# Standing-wave height and absorption depth

Light of wavelength $\lambda = 193$ nm falls at normal incidence on a transparent resist of index $n = 1.70$, which lies on a thick absorbing substrate of complex index $a + ib$. Reflection produces a standing wave in the resist, with its first intensity maximum at height $z_1$ above the substrate. The curves are calculated for plane waves; the black dot is silicon, the other substrates are models.

Suppose a substrate with $a = 2.50$ but unknown $b$ has its maximum at $z_1 = 22.4$ nm. A separate transmission experiment, corrected for reflections and interference, measures the depth over which the light's **intensity** falls by a factor $e$ in the substrate material. Which results would agree with the observed $z_1$?

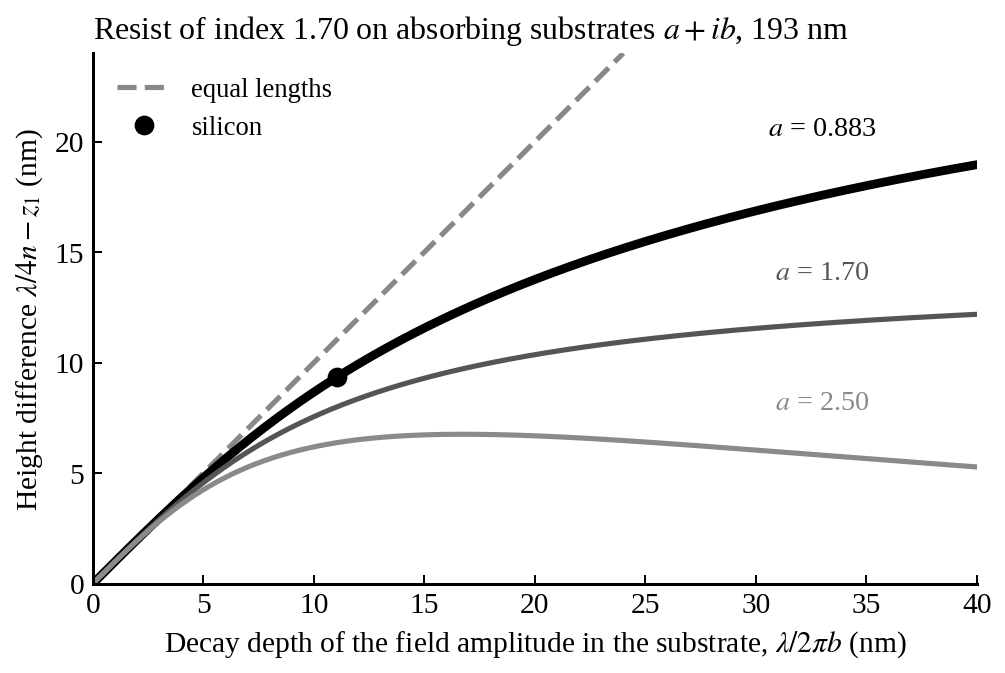

- **A.** About 3 nm only
- **B.** About 5 nm only
- **C.** About 5 nm or about 15 nm
- **D.** About 9 nm or about 30 nm

**Answer: C**

The quarter-wave height is $\lambda/4n = 193/6.80 = 28.4$ nm, so the height difference is 6.0 nm. Follow that level across the figure to every crossing with the lowest curve. The horizontal axis gives amplitude depths; since intensity is the square of amplitude, halve each reading.

The curve turns back because two kinds of substrate bring the maximum close to the quarter-wave height: a strongly absorbing one, and a weakly absorbing one with $a > n$. Both reverse the reflected field almost completely. The height alone therefore can't fix $b$, but the transmission experiment can choose between the two candidates.

**Why the others fail**

- **A** takes the height difference as the amplitude depth, then halves it. That is the dashed line, which the lowest curve has already left at this level.
- **B** stops at the first crossing and misses the more weakly absorbing substrate.
- **D** finds both crossings but reports amplitude depths, where the experiment measures intensity.